# How far gallium spreads from a droplet edge under arsenic

A gallium droplet rests on a flat GaAs surface. Gallium atoms leave its edge and wander outward until arsenic from tertiarybutylarsine binds them into a GaAs disc. The aim is to derive the width of that disc beyond the droplet edge,

$$\Delta R=\sqrt{\frac{D N_s}{J_5}},$$

and the slope of $\ln\Delta R$ against $1/T$. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

1. The droplet edge is straight. The coordinate $x\ge 0$ measures distance outward from it. Section 6 replaces the straight edge by a circle.
2. Gallium adatoms have areal density $n(x)$ and obey Fick's law: the outward current per edge length is $-D\,dn/dx$, with $D$ independent of position and density.
3. The surface has $N_s$ sites per area, and each adatom occupies one site at a time.
4. $J_5$ is the flux of *reactive arsenic atoms*, in atoms per area and time. They land independently and uniformly over the sites.
5. An arsenic atom that lands on a site holding a gallium adatom binds it permanently. One that lands elsewhere leaves without further effect.
6. Gallium does not evaporate. The droplet holds the density at its edge at $n(0)=n_0$, and the profile outside is steady.
7. Growth leaves $D$ and $N_s$ unchanged.

The convention for the width is that $\Delta R$ is the distance over which the grown thickness falls by a factor $e$.

## 2. How long does an adatom stay free?

**Predict.** The flux per area is $J_5$. At what rate do arsenic atoms hit one particular site?

The flux is shared equally among $N_s$ sites per area, so each site is hit at the rate $J_5/N_s$. An adatom that hops to another site meets the same rate there. Its probability of being free after time $t$ is therefore

$$P(t)=e^{-t/\tau},\qquad \tau=\frac{N_s}{J_5}.$$

The density of capture times is $-dP/dt=e^{-t/\tau}/\tau$, and the mean lifetime is

$$\int_0^\infty \frac{t}{\tau}\,e^{-t/\tau}\,dt=\tau .$$

In the time $\tau$ the flux delivers one arsenic atom per site on average. Because the arrivals are random, a fraction $1-e^{-1}$ of the sites has then been hit at least once. So $\tau$ is a mean capture time, and the adatoms do not all stop together at $t=\tau$.

## 3. The steady profile

Consider a strip between $x$ and $x+dx$. Per edge length, diffusion brings in a net $D\,n''\,dx$ atoms per time, and arsenic removes $(n/\tau)\,dx$.

**Predict.** Which equation follows in the steady state, and which length can be built from its coefficients?

Setting gain equal to loss gives

$$D\,\frac{d^2n}{dx^2}=\frac{n}{\tau}.$$

The product $D\tau$ has the dimension of an area. Define $\ell=\sqrt{D\tau}$. The general solution is

$$n(x)=A\,e^{-x/\ell}+B\,e^{x/\ell}.$$

The density must stay bounded as $x\to\infty$, so $B=0$. The edge condition gives $A=n_0$, and hence

$$n(x)=n_0\,e^{-x/\ell},\qquad \ell=\sqrt{\frac{D N_s}{J_5}} .$$

A balance over the whole surface checks the result. The current leaving the edge is $-D\,n'(0)=Dn_0/\ell$. The total capture per edge length is

$$\int_0^\infty \frac{n}{\tau}\,dx=\frac{n_0\ell}{\tau}.$$

The two agree because $\ell^2=D\tau$.

## 4. From adatoms to the disc

The grown thickness increases at a rate proportional to the captures per area, $n/\tau$. Since $\tau$ does not depend on $x$, the thickness has the same shape as $n$:

$$h(x)=h(0)\,e^{-x/\ell}.$$

It falls by a factor $e$ over the distance $\ell$. By the stated convention,

$$\boxed{\Delta R=\ell=\sqrt{\frac{D N_s}{J_5}}}$$

**Predict.** Is the mean distance at which gallium is bound smaller than, equal to or larger than $\Delta R$?

It is equal:

$$\langle x\rangle=\frac{\int_0^\infty x\,e^{-x/\ell}dx}{\int_0^\infty e^{-x/\ell}dx}=\frac{\ell^2}{\ell}=\ell .$$

The mean square is $\langle x^2\rangle=2\ell^2$, so a root-mean-square width would be $\sqrt2\,\Delta R$. If the outline of the disc is instead drawn where the thickness equals a fraction $\varphi<1$ of $h(0)$, it lies at $x_\varphi=\ell\ln(1/\varphi)$. At fixed $\varphi$, each of these widths is $\Delta R$ times a constant factor, so they depend on $D$, $N_s$ and $J_5$ in the same way.

**Predict.** The reactive arsenic flux is made four times weaker at the same temperature. What happens to $\Delta R$?

It doubles, because $\Delta R\propto J_5^{-1/2}$.

### A second route: follow one atom

Release one atom at $x=0$ and let the edge reflect it. After a time $t$ its position has the density $2e^{-x^2/4Dt}/\sqrt{4\pi Dt}$ on $x>0$. Averaging over the capture times gives the density of binding positions:

$$p(x)=\int_0^\infty \frac{e^{-t/\tau}}{\tau}\,\frac{2e^{-x^2/4Dt}}{\sqrt{4\pi Dt}}\,dt .$$

Substitute $t=\tau w^2$ and set $a=x/(2\ell)$:

$$p(x)=\frac{2}{\ell\sqrt\pi}\,I(a),\qquad I(a)=\int_0^\infty e^{-w^2-a^2/w^2}\,dw .$$

**Predict.** How can $I(a)$ be found without an antiderivative?

Differentiate with respect to $a$ for $a>0$, then substitute $w=a/v$. The factor $(a/w^2)\,dw$ becomes $-dv$, the limits change places, and the exponent keeps its form:

$$\frac{dI}{da}=-2\int_0^\infty\frac{a}{w^2}\,e^{-w^2-a^2/w^2}\,dw=-2I .$$

With $I(0)=\sqrt\pi/2$ this gives $I(a)=\tfrac{\sqrt\pi}{2}e^{-2a}$, and so

$$p(x)=\frac{1}{\ell}\,e^{-x/\ell}.$$

The single-atom picture gives the same exponential and the same length as the steady profile.

## 5. The temperature plot

Add one premise: $D=D_0\,e^{-E_D/(k_BT)}$, with $D_0$ and $E_D$ independent of temperature. Here $E_D$ is an energy per atom and $k_B$ is Boltzmann's constant.

**Predict.** At fixed $J_5$ and $N_s$, what is the slope of $\ln\Delta R$ against $1/T$?

Taking the logarithm of the width, expressed in a fixed length unit, gives

$$\ln\Delta R=\frac12\ln\frac{D_0N_s}{J_5}-\frac{E_D}{2k_B}\,\frac1T .$$

This is a straight line in $1/T$ with slope

$$\boxed{\frac{d\ln\Delta R}{d(1/T)}=-\frac{E_D}{2k_B}}$$

The factor $1/2$ comes from the square root. An outline at fixed $\varphi$ has the same slope, since $\ln x_\varphi$ differs from $\ln\ell$ by a constant.

**Predict.** Suppose the *precursor* flux is held fixed instead of $J_5$. Does the slope survive?

Let $F$ be the flux of tertiarybutylarsine molecules reaching the surface, and let each yield a reactive arsenic atom with probability $\eta$, so that $J_5=\eta F$. If $\eta=\eta_0e^{-E_c/(k_BT)}$ over the temperature range considered, then at fixed $F$

$$\frac{d\ln\Delta R}{d(1/T)}=-\frac{E_D}{2k_B}-\frac12\frac{d\ln\eta}{d(1/T)}=-\frac{E_D-E_c}{2k_B}.$$

The plot then yields $E_D-E_c$. If $J_5$ itself is the same at every temperature, the plot yields $E_D$ directly.

## 6. A round droplet

Replace the straight edge by a circle of radius $R_d$ and keep the other premises. The balance on a ring of radius $r$ becomes

$$\frac{D}{r}\frac{d}{dr}\left(r\frac{dn}{dr}\right)=\frac n\tau .$$

With $s=r/\ell$ this is the modified Bessel equation of order zero. Its solution that is bounded at infinity is proportional to $K_0(s)$.

**Predict.** Which weight must accompany $K_0$ when the binding distance is averaged?

A ring has area $2\pi r\,dr$, so the weight is $s$. Let $q=R_d/\ell$. The equation itself, $(sK_0')'=sK_0$, supplies the normalisation. Since $K_0'=-K_1$ and $sK_1(s)\to0$ at infinity,

$$\int_q^\infty sK_0(s)\,ds=qK_1(q).$$

The mean distance beyond the edge is therefore

$$\langle r-R_d\rangle=f(q)\,\ell,\qquad f(q)=\frac{1}{qK_1(q)}\int_q^\infty (s-q)\,s\,K_0(s)\,ds .$$

The length $\ell$ still sets the scale, but $f$ depends on temperature through $q$. The slope in section 5 belongs to $\ell$. The mean distance around a round droplet has a slope that also contains the change of $\ln f$.

## 7. Numerical illustration: a GaAs disc

Take a model gallium droplet of radius 500 nm on GaAs, at 560 K and at 600 K. The following parameters are assumed, so the results belong to the model:

- site density $N_s$: 6 × 10¹⁴ cm⁻²
- reactive arsenic flux $J_5$, the same at both temperatures: 3 × 10¹³ cm⁻² s⁻¹
- diffusion prefactor $D_0$: 10⁻³ cm²/s
- diffusion energy $E_D$: 1.0 eV

The mean capture time is $\tau=N_s/J_5$, or 20 s. The Arrhenius law and the boxed width then give:

| $T$ (K) | $D$ (cm²/s) | $\Delta R$ (nm) | $\ln(\Delta R/\mathrm{nm})$ |
|---|---|---|---|
| 560 | 1.00 × 10⁻¹² | 44.7 | 3.80 |
| 600 | 3.98 × 10⁻¹² | 89.3 | 4.49 |

**Predict.** Which energy should the two widths return?

The slope between the two points, evaluated from unrounded widths, is −5800 K. Multiplying by $-2k_B$ returns 1 eV, the assumed $E_D$.

The disc thins out more gradually at 600 K than at 560 K, and each profile falls to $1/e$ of its edge value at its own $\Delta R$. Plotted is the relative thickness $h(x)/h(0)$ outside a straight edge, with $J_5$ held at 3 × 10¹³ cm⁻² s⁻¹ and $N_s$ at 6 × 10¹⁴ cm⁻². Beyond $\Delta R$ the thickness continues to decay smoothly, so the disc has no sharp outer edge in this model.

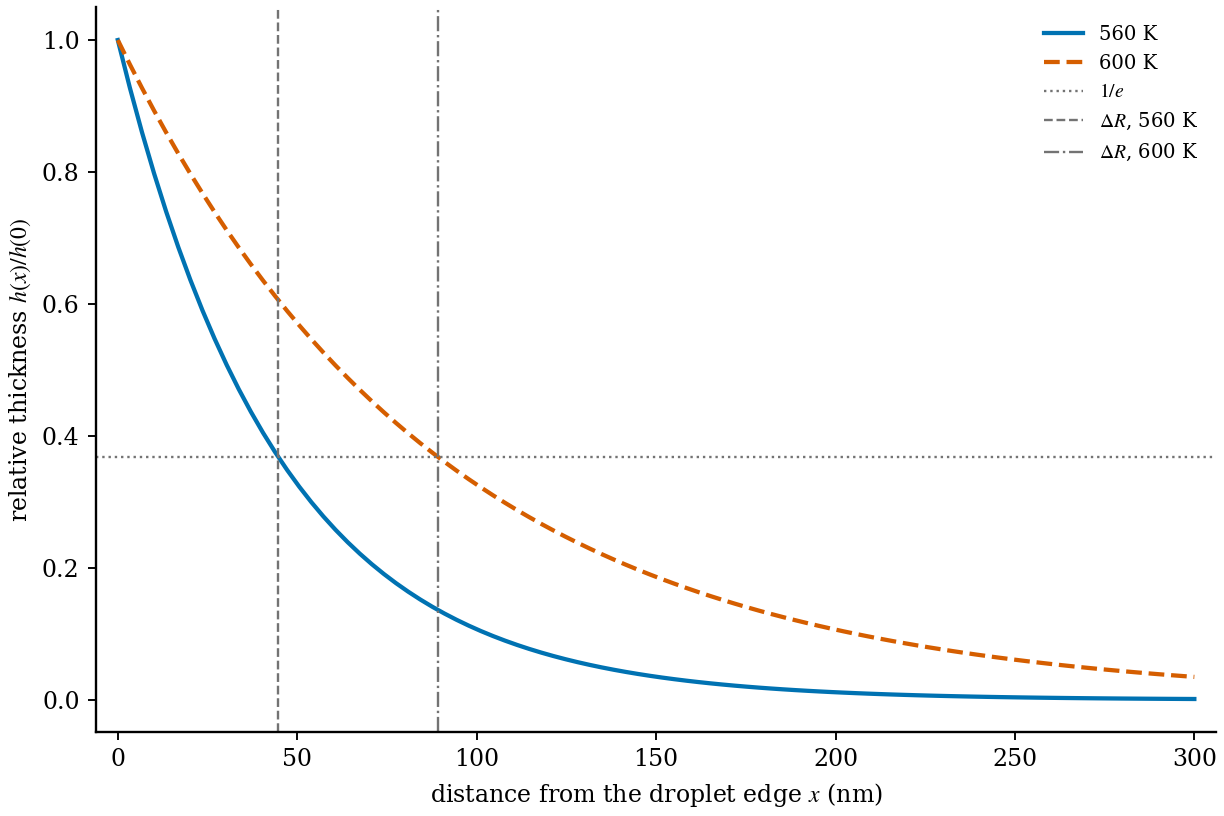

Now include the round edge. The factor $f$ is 1.04 at 560 K and 1.07 at 600 K, so the mean binding distances are 46.5 nm and 95.9 nm. Treating these two distances as straight-edge widths would give an apparent diffusion energy of 1.05 eV. This exceeds the assumed value because $f$ is larger at the higher temperature. Fitting the profile with $K_0(r/\ell)$ and plotting the fitted $\ell$ removes that shift within the model.